\section*{Third-order content of the linearised single--double equations}

\subsection*{Conventions}

We treat an atom with one electron outside a closed core $|0\rangle$, in atomic units. The indices $a,b,c,d$ label core spin-orbitals, $m,n,r,s$ those outside the core, and $i,j,k,l$ either kind. Valence states are $v,w$, and $\Phi_v=a_v^\dagger|0\rangle$. The orbitals are Hartree--Fock orbitals of the core, so that, up to a constant,
\begin{equation}
H=H_0+\lambda V,\qquad H_0=\sum_i\epsilon_i a_i^\dagger a_i,\qquad
V=\frac14\sum_{ijkl}g_{ijkl}:\!a_i^\dagger a_j^\dagger a_l a_k\!:\,.
\end{equation}
Colons denote normal order relative to $|0\rangle$. The integrals $g_{ijkl}=\langle ij|r_{12}^{-1}|kl\rangle-\langle ij|r_{12}^{-1}|lk\rangle$ are antisymmetrised and taken to be real. The physical coupling is $\lambda=1$, and a superscript $(n)$ marks the coefficient of $\lambda^n$.

We assume that $\Phi_v$ is nondegenerate within its symmetry and that no symmetry-allowed term has a vanishing denominator. Wave functions obey $\langle\Phi_v|\Psi_v\rangle=1$. The valence correlation energy is the energy of the atom minus that of the correlated core, minus $\epsilon_v$.

An energy of order $n$ is proportional to $\lambda^n$. In a matrix element the operator counts as one order, so \emph{third order in a matrix element means $\lambda^2$}. An order is \emph{complete} if it equals that of the full Rayleigh--Schr\"odinger series.

A \emph{string of rank $k$} is a product of $k$ creators outside the core and $k$ annihilators. In a core string all annihilators belong to the core; in a valence string one of them is $a_v$ instead. Every other normal-ordered product of $k$ creators and $k$ annihilators gives zero on $\Phi_v$. Acting on $\Phi_v$, a core string makes $k$ holes and a valence string makes $k-1$.

\subsection*{Problem 1. The amplitude equations}

The single--double (SD) wave function is $(1+S)\Phi_v$, with $S=S_c+S_v$ and
\begin{align}
S_c&=\sum_{ma}\rho_{ma}a_m^\dagger a_a+\frac14\sum_{mnab}\rho_{mnab}a_m^\dagger a_n^\dagger a_b a_a,\\
S_v&=\sum_{m\ne v}\rho_{mv}a_m^\dagger a_v+\frac12\sum_{mna}\rho_{mnva}a_m^\dagger a_n^\dagger a_a a_v .
\end{align}
The doubles are antisymmetric in their first two and in their last two indices, and $\rho_{vv}=0$. The linearised SD equations are defined by
\begin{equation}
[S_c,H_0]=\lambda\{V+VS\}_c,\qquad
[S_v,H_0]+\delta_v\,(a_v^\dagger a_v+S_v)=\lambda\{V+VS\}_v .
\end{equation}
The braces keep the core or the valence strings of ranks one and two, and $\delta_v$ is the SD valence correlation energy. Write these equations for the amplitudes.

\paragraph{Solution.}
The commutator multiplies each string by its orbital energy difference. By Wick's theorem, $q$ contractions of $V$ with a string of rank $k$ leave rank $k+2-q$. Rank one therefore comes from two contractions with a single or three with a double. Rank two comes from $V$ itself, one contraction with a single, or two with a double.

The operator $a_v$ in $S_v$ has no contraction with anything to its left. The valence equations thus follow from the core equations when one open core index is replaced by $v$. Let $x$ stand for $a$ or $v$, put $\delta_a=0$, and let $P_{ij}$ subtract the same term with $i$ and $j$ exchanged. Then
\begin{align}
(\epsilon_x-\epsilon_m+\delta_x)\rho_{mx}&=\lambda R_{mx},\qquad \delta_v=\lambda R_{vv},\label{eq:single}\\
(\epsilon_x+\epsilon_b-\epsilon_m-\epsilon_n+\delta_x)\rho_{mnxb}&=\lambda\,(g_{mnxb}+L_{mnxb}),\label{eq:double}
\end{align}
where $m\ne v$ in the equation for $\rho_{mv}$, and
\begin{align}
R_{mx}={}&\sum_{nb}g_{mbxn}\rho_{nb}+\frac12\sum_{bnr}g_{mbnr}\rho_{nrxb}-\frac12\sum_{bcn}g_{bcxn}\rho_{mnbc},\\
L_{mnxb}={}&\frac12\sum_{cd}g_{cdxb}\rho_{mncd}+\frac12\sum_{rs}g_{mnrs}\rho_{rsxb}
+P_{mn}P_{xb}\sum_{cr}g_{cnrb}\rho_{mrxc}\nonumber\\
&+P_{xb}\sum_r g_{mnrb}\rho_{rx}-P_{mn}\sum_c g_{cnxb}\rho_{mc}.
\end{align}

\subsection*{Problem 2. The second-order energy}

Iterate once and show that $\delta_v^{(2)}$ is complete.

\paragraph{Solution.}
Each term of $R$ contains an amplitude, so the singles and $\delta_v$ start at $\lambda^2$. The first-order doubles are
\begin{equation}
\sigma_{mnxb}\equiv\rho^{(1)}_{mnxb}=\frac{g_{mnxb}}{\epsilon_x+\epsilon_b-\epsilon_m-\epsilon_n}.
\end{equation}
Normal order gives $E^{(1)}=\langle\Phi_v|V|\Phi_v\rangle=0$. With $Q=1-|\Phi_v\rangle\langle\Phi_v|$, the full series therefore obeys
\begin{equation}\label{eq:rs}
(E^{(0)}-H_0)\Psi_v^{(1)}=V\Phi_v,\qquad
(E^{(0)}-H_0)\Psi_v^{(2)}=QV\Psi_v^{(1)},
\end{equation}
and $E^{(n+1)}=\langle\Phi_v|V|\Psi_v^{(n)}\rangle$. The state $V\Phi_v$ consists of rank-two strings with coefficients $g_{mnxb}$, so $\Psi_v^{(1)}=S^{(1)}\Phi_v$.

For arbitrary amplitudes, Wick's theorem gives
\begin{equation}\label{eq:proj}
\langle\Phi_v|VS|\Phi_v\rangle=\frac14\sum_{mnab}g_{abmn}\rho_{mnab}+R_{vv}.
\end{equation}
The first term is $\langle0|VS_c|0\rangle$, the correlation energy of the core alone. Subtracting it leaves
\begin{equation}
\delta_v^{(2)}=\frac12\sum_{mnb}g_{vbmn}\sigma_{mnvb}-\frac12\sum_{nab}g_{abvn}\sigma_{vnab},
\end{equation}
which is also what \eqref{eq:single} gives.

\subsection*{Problem 3. The second-order wave function}

Find the part of $\Psi_v^{(2)}$ that the SD iteration lacks, and sort it by the number of holes.

\paragraph{Solution.}
We classify the source $VS^{(1)}\Phi_v$ in \eqref{eq:rs} by the number $q$ of contractions.
\begin{itemize}
\item $q=4$ gives a multiple of $\Phi_v$, which $Q$ removes.
\item $q=3$ and $q=2$ give $R$ and $L$ evaluated with $\sigma$, and $Q$ removes $R_{vv}$. The products $\delta_v\rho$ in \eqref{eq:single} and \eqref{eq:double} start at $\lambda^3$ or later, so these terms produce $S^{(2)}\Phi_v$.
\item $q=1$ gives core triples, with three holes, and valence triples, with two.
\item $q=0$ gives rank four, with at least three holes.
\end{itemize}
Collecting all states with three or more holes in $\chi$, we have
\begin{equation}\label{eq:psi2}
\Psi_v^{(2)}=(S^{(2)}+T_v)\Phi_v+\chi,\qquad
T_v=\frac1{12}\sum_{mnrab}\rho^{(2)}_{mnrvab}\,a_m^\dagger a_n^\dagger a_r^\dagger a_b a_a a_v .
\end{equation}
The one contraction in a triple runs along a particle line or a hole line. The two choices give
\begin{equation}
f(m;nr|x_1;x_2x_3)=\sum_s g_{nrsx_1}\sigma_{msx_2x_3}-\sum_c g_{cmx_2x_3}\sigma_{nrx_1c}.
\end{equation}
This is antisymmetric in $nr$ and in $x_2x_3$. Sums $C$ over the three cyclic permutations of each index triple complete the antisymmetrisation:
\begin{equation}\label{eq:triple}
(\epsilon_v+\epsilon_a+\epsilon_b-\epsilon_m-\epsilon_n-\epsilon_r)\,\rho^{(2)}_{mnrvab}
=C_{mnr}C_{vab}\,f(m;nr|v;ab).
\end{equation}

\subsection*{Problem 4. The missing third-order energy}

Show that the full third-order valence energy is $\delta_v^{(3)}+E^{(3)}_{\rm extra}$, and express $E^{(3)}_{\rm extra}$ through $g$ and $\sigma$.

\paragraph{Solution.}
Insert \eqref{eq:psi2} into $E^{(3)}=\langle\Phi_v|V|\Psi_v^{(2)}\rangle$. Since $V$ removes at most two holes, $\chi$ drops out. The same counting for the core alone shows that its third-order energy is $\langle0|VS_c^{(2)}|0\rangle$. By \eqref{eq:proj}, $S^{(2)}$ thus supplies the core energy plus $\delta_v^{(3)}$.

The valence triples remain. One of their three particles has to be $v$, and $V$ annihilates the other two together with both holes:
\begin{equation}
E^{(3)}_{\rm extra}=\langle\Phi_v|VT_v|\Phi_v\rangle=\frac14\sum_{mnab}g_{abmn}\,\rho^{(2)}_{vmnvab}.
\end{equation}
For this amplitude $\epsilon_v$ cancels from the energy difference in \eqref{eq:triple}, and dividing $g_{abmn}$ by that difference gives $\sigma_{mnab}$. The antisymmetry of $\sigma_{mnab}$ reduces the nine permutations to
\begin{equation}
f(v;mn|v;ab)+2f(m;nv|v;ab)+2f(v;mn|a;bv)+4f(m;nv|a;bv).
\end{equation}
Writing out $f$ gives eight terms:
\begin{align}
E^{(3)}_{\rm extra}=\sum_{mnab}\sigma_{mnab}\Big[&\sum_s\Big(\tfrac14g_{mnsv}\sigma_{vsab}+\tfrac12g_{nvsv}\sigma_{msab}
+\tfrac12g_{mnsa}\sigma_{vsbv}+g_{nvsa}\sigma_{msbv}\Big)\nonumber\\
-&\sum_c\Big(\tfrac14g_{cvab}\sigma_{mnvc}+\tfrac12g_{cmab}\sigma_{nvvc}
+\tfrac12g_{cvbv}\sigma_{mnac}+g_{cmbv}\sigma_{nvac}\Big)\Big].\label{eq:extra}
\end{align}
Further iteration of the SD equations does not change their $\lambda^3$ coefficient, so it cannot supply these terms. The sum $\delta_v+\lambda^3E^{(3)}_{\rm extra}$ is complete through third order.

\subsection*{Problem 5. One-body matrix elements}

For a one-body operator $Z=\sum_{ij}z_{ij}a_i^\dagger a_j$, show that
\begin{equation}\label{eq:Z}
Z_{wv}=\frac{\langle\Psi_w|Z|\Psi_v\rangle}{\sqrt{\langle\Psi_w|\Psi_w\rangle\langle\Psi_v|\Psi_v\rangle}}
\end{equation}
is complete through third order when SD wave functions are inserted.

\paragraph{Solution.}
The norm is $1+\lambda^2\langle\Psi_v^{(1)}|\Psi_v^{(1)}\rangle+O(\lambda^3)$, and the SD function contains the whole of $\Psi_v^{(1)}$. For the same reason the numerator is complete at $\lambda^0$ and $\lambda^1$. Its $\lambda^2$ coefficient is
\begin{equation}
\langle\Psi_w^{(1)}|Z|\Psi_v^{(1)}\rangle+\langle\Phi_w|Z|\Psi_v^{(2)}\rangle+\langle\Psi_w^{(2)}|Z|\Phi_v\rangle .
\end{equation}
The first term is again complete. By \eqref{eq:psi2}, everything that the SD function lacks in $\Psi_v^{(2)}$ has at least two holes. A one-body operator removes at most one, and $\Phi_w$ has none, so the missing part does not contribute to the second term. Exchanging $v$ and $w$ settles the last term.

Hence $Z_{wv}$ is complete through $\lambda^2$, which is third order. The valence triples enter the energy but not this matrix element because $V$ can remove two holes and $Z$ cannot.

\subsection*{Problem 6. A model of the Rb $5s$ and $5p$ states}

Take an assumed model with four real spatial orbitals: the valence orbitals $5s$ and $5p$, a doubly occupied core orbital $h$ of odd parity, and an empty orbital $e$ of even parity. Put $\Delta=\epsilon_e-\epsilon_h$ and $\omega=\epsilon_{5p}-\epsilon_{5s}$, with $0<\omega<\Delta$.

With $(ij|kl)=\langle ik|r_{12}^{-1}|jl\rangle$, keep in $V$ the integrals $\kappa=(he|he)$, $G=(5s\,5p|he)$, $(vv|ee)$ and $(vv|hh)$ for $v=5s,5p$, and those equal to them by symmetry. Set the others to zero and write $U_v=(vv|ee)-(vv|hh)$. Solve the SD equations and find $E^{(3)}_{\rm extra}$.

\paragraph{Solution.}
The interaction conserves the number and the total spin of the electrons in $h$ and $e$. This pair therefore stays in the singlets $|0\rangle,|1\rangle,|2\rangle$, labelled by the occupation $n_e$. Let $X$ be the spin sum of $a_e^\dagger a_h+a_h^\dagger a_e$, with $\langle1|X|0\rangle=\langle2|X|1\rangle=\sqrt2$, and let $Y$ exchange $5s$ and $5p$. In this space
\begin{equation}
V=\kappa\left(\tfrac12X^2-1+n_e\right)+GXY+n_e\sum_vU_v n_v ,
\end{equation}
where $n_v$ is the occupation of $v$.

Let $w$ be the valence orbital other than $v$, and put $D_v=\Delta+\epsilon_w-\epsilon_v$. Parity couples the three states $|v,0\rangle,|w,1\rangle,|v,2\rangle$, in which
\begin{equation}\label{eq:block}
H-E^{(0)}=\begin{pmatrix}0&0&0\\0&D_v&0\\0&0&2\Delta\end{pmatrix}
+\lambda\begin{pmatrix}0&\sqrt2G&\kappa\\ \sqrt2G&2\kappa+U_w&\sqrt2G\\ \kappa&\sqrt2G&2\kappa+2U_v\end{pmatrix}.
\end{equation}
Write the full eigenvector as $(1,y_v,t_v)$. The core alone is described by the first and third rows and columns with $U_v=0$.

The singles vanish by parity and number conservation. The SD vector is $(1,y_v,t)$, with the core double $t=\rho_{e\uparrow e\downarrow h\uparrow h\downarrow}$ and $y_v=\sqrt2\rho_{wevh}$. Equations \eqref{eq:single} and \eqref{eq:double} become
\begin{align}
-2\Delta t&=\lambda\kappa(1+2t),\qquad \delta_v=\sqrt2\lambda Gy_v,\label{eq:mcore}\\
(\delta_v-D_v)y_v&=\lambda\left[\sqrt2G(1+t)+(2\kappa+U_w)y_v\right].\label{eq:mval}
\end{align}
With $A_v=D_v+\lambda(2\kappa+U_w)$, the solution that vanishes at $\lambda=0$ is
\begin{equation}\label{eq:msol}
t=-\frac{\lambda\kappa}{2\Delta+2\lambda\kappa},\qquad
y_v=-\frac{2\sqrt2\,\lambda G(1+t)}{A_v+\sqrt{A_v^2+8\lambda^2G^2(1+t)}} .
\end{equation}
Its leading coefficients are
\begin{equation}
t^{(1)}=-\frac{\kappa}{2\Delta},\qquad y_v^{(1)}=-\frac{\sqrt2G}{D_v},\qquad
y_v^{(2)}=-\frac{\sqrt2Gt^{(1)}+(2\kappa+U_w)y_v^{(1)}}{D_v},
\end{equation}
so that $\delta_v^{(2)}=-2G^2/D_v$.

The valence triple is the difference $\tau_v=t_v^{(2)}-t^{(2)}$. Subtracting the core equation in \eqref{eq:mcore} from the third row of the eigenvalue equation of \eqref{eq:block} gives
\begin{equation}\label{eq:mextra}
\tau_v=-\frac{\sqrt2Gy_v^{(1)}+2U_vt^{(1)}}{2\Delta},\qquad
E^{(3)}_{\rm extra}=\kappa\tau_v=\frac{G^2\kappa}{\Delta D_v}+\frac{U_v\kappa^2}{2\Delta^2}.
\end{equation}
In \eqref{eq:extra}, the term with $g_{nvsa}$ gives the first contribution, and those with $g_{nvsv}$ and $g_{cvbv}$ give the second. The other five vanish in this model.

\subsection*{Problem 7. The $5s$--$5p$ dipole amplitude}

Let the dipole operator of the model be $Z=z_0Y+\zeta X$. Find the $5s$--$5p$ amplitude through third order and the first term that the SD result misses. Then compare with diagonalisation at $\lambda=1$ for the assumed values $\Delta=0.8$, $\omega=0.05$, $\kappa=0.05$, $G=0.04$, $U_{5s}=-0.02$ and $U_{5p}=-0.01$ hartree, and $z_0=3$ and $\zeta=1$ bohr. All resulting numbers are properties of this model.

\paragraph{Solution.}
Equation \eqref{eq:Z} becomes
\begin{equation}\label{eq:mZ}
Z_{5p,5s}=\frac{z_0(1+y_{5s}y_{5p}+t_{5s}t_{5p})+\sqrt2\zeta\,(y_{5s}+y_{5p}+y_{5p}t_{5s}+y_{5s}t_{5p})}
{\sqrt{(1+y_{5s}^2+t_{5s}^2)(1+y_{5p}^2+t_{5p}^2)}},
\end{equation}
and the SD value follows from \eqref{eq:msol} with $t_{5s}=t_{5p}=t$. Expansion gives $Z^{(0)}=z_0$ and
\begin{align}
Z^{(1)}&=-\frac{4G\zeta\Delta}{\Delta^2-\omega^2},\\
Z^{(2)}&=\sqrt2\zeta\left[y_{5s}^{(2)}+y_{5p}^{(2)}+t^{(1)}\big(y_{5s}^{(1)}+y_{5p}^{(1)}\big)\right]
-\frac{z_0}2\big(y_{5s}^{(1)}-y_{5p}^{(1)}\big)^2 .
\end{align}
Neither coefficient contains $\tau_v$, in agreement with Problem 5.

At $\lambda^3$ the second row of the full eigenvalue equation differs from \eqref{eq:mval} in two ways. It contains $t_v$ in place of $t$, and its eigenvalue includes the core energy $\lambda^2\kappa t^{(1)}$. The full $y_v^{(3)}$ therefore exceeds the SD coefficient by
\begin{equation}
\eta_v=\frac{\kappa t^{(1)}y_v^{(1)}-\sqrt2G\tau_v}{D_v}.
\end{equation}
In \eqref{eq:mZ} the terms $z_0t^{(1)}\tau_v$ cancel between numerator and denominator, which leaves the fourth-order difference
\begin{equation}\label{eq:miss}
Z^{(3)}_{\rm full}-Z^{(3)}_{\rm SD}=\sqrt2\zeta\left(\eta_{5s}+\eta_{5p}+y_{5p}^{(1)}\tau_{5s}+y_{5s}^{(1)}\tau_{5p}\right).
\end{equation}

The table lists valence correlation energies in microhartree. Its last row is the lowest eigenvalue of \eqref{eq:block} minus that of the core.
\begin{center}
\begin{tabular}{lrr}
 & $5s$ & $5p$\\ \hline
$\delta_v^{(2)}$ & $-3764.7$ & $-4266.7$\\
$\delta_v$, SD to all orders & $-3292.6$ & $-3725.3$\\
$E^{(3)}_{\rm extra}$ from \eqref{eq:mextra} & $78.6$ & $113.8$\\
$\delta_v+E^{(3)}_{\rm extra}$ & $-3214.0$ & $-3611.5$\\
diagonalisation & $-3225.9$ & $-3630.4$
\end{tabular}
\end{center}
For both states, adding $E^{(3)}_{\rm extra}$ reduces the error of the SD energy by more than a factor of four.

The gain grows as the coupling weakens, because the error of $\delta_v$ falls as $\lambda^3$ and that of $\delta_v+\lambda^3E^{(3)}_{\rm extra}$ as $\lambda^4$. The figure shows the magnitudes of both errors, measured from diagonalisation, against $\lambda$ on logarithmic axes, with $\Delta$, $\omega$, $\kappa$, $G$ and $U_v$ held at their assumed values. The right-hand ends of the curves, at $\lambda=1$, correspond to the table.

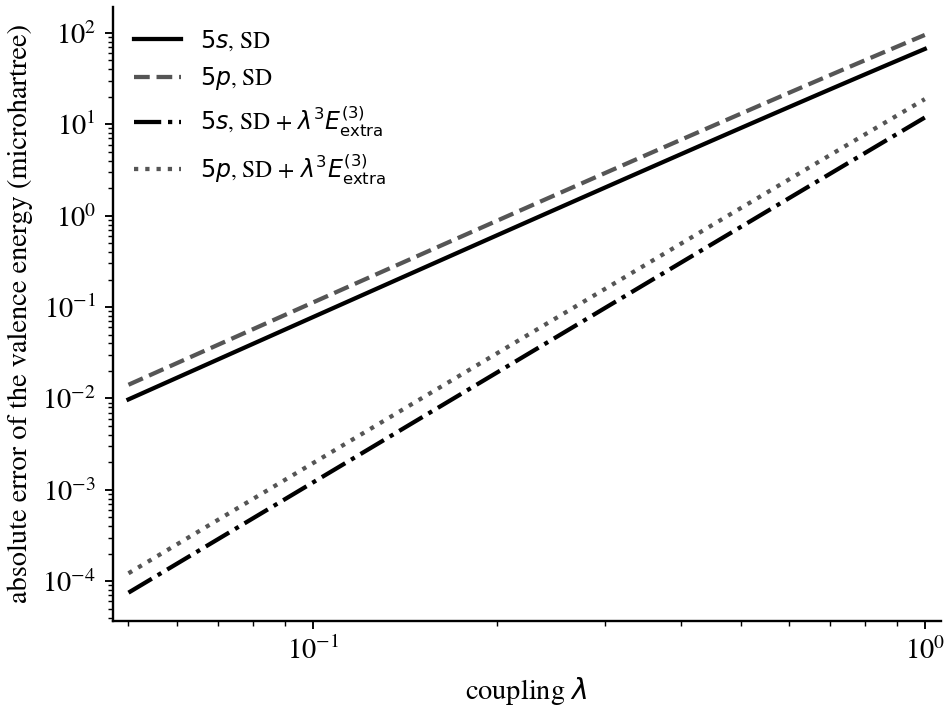

The dipole amplitude is $3$ bohr in first order, $2.79922$ bohr through second order and $2.83299$ bohr through third order. The SD equations summed to all orders give $2.83043$ bohr, and diagonalisation gives $2.83010$ bohr. The full value minus the SD value is $-0.00033$ bohr, and its leading term \eqref{eq:miss} is $-0.00038$ bohr. The SD energies of the two states thus need $E^{(3)}_{\rm extra}$ to be complete in third order, while the SD dipole amplitude between them first departs from the full result in fourth order.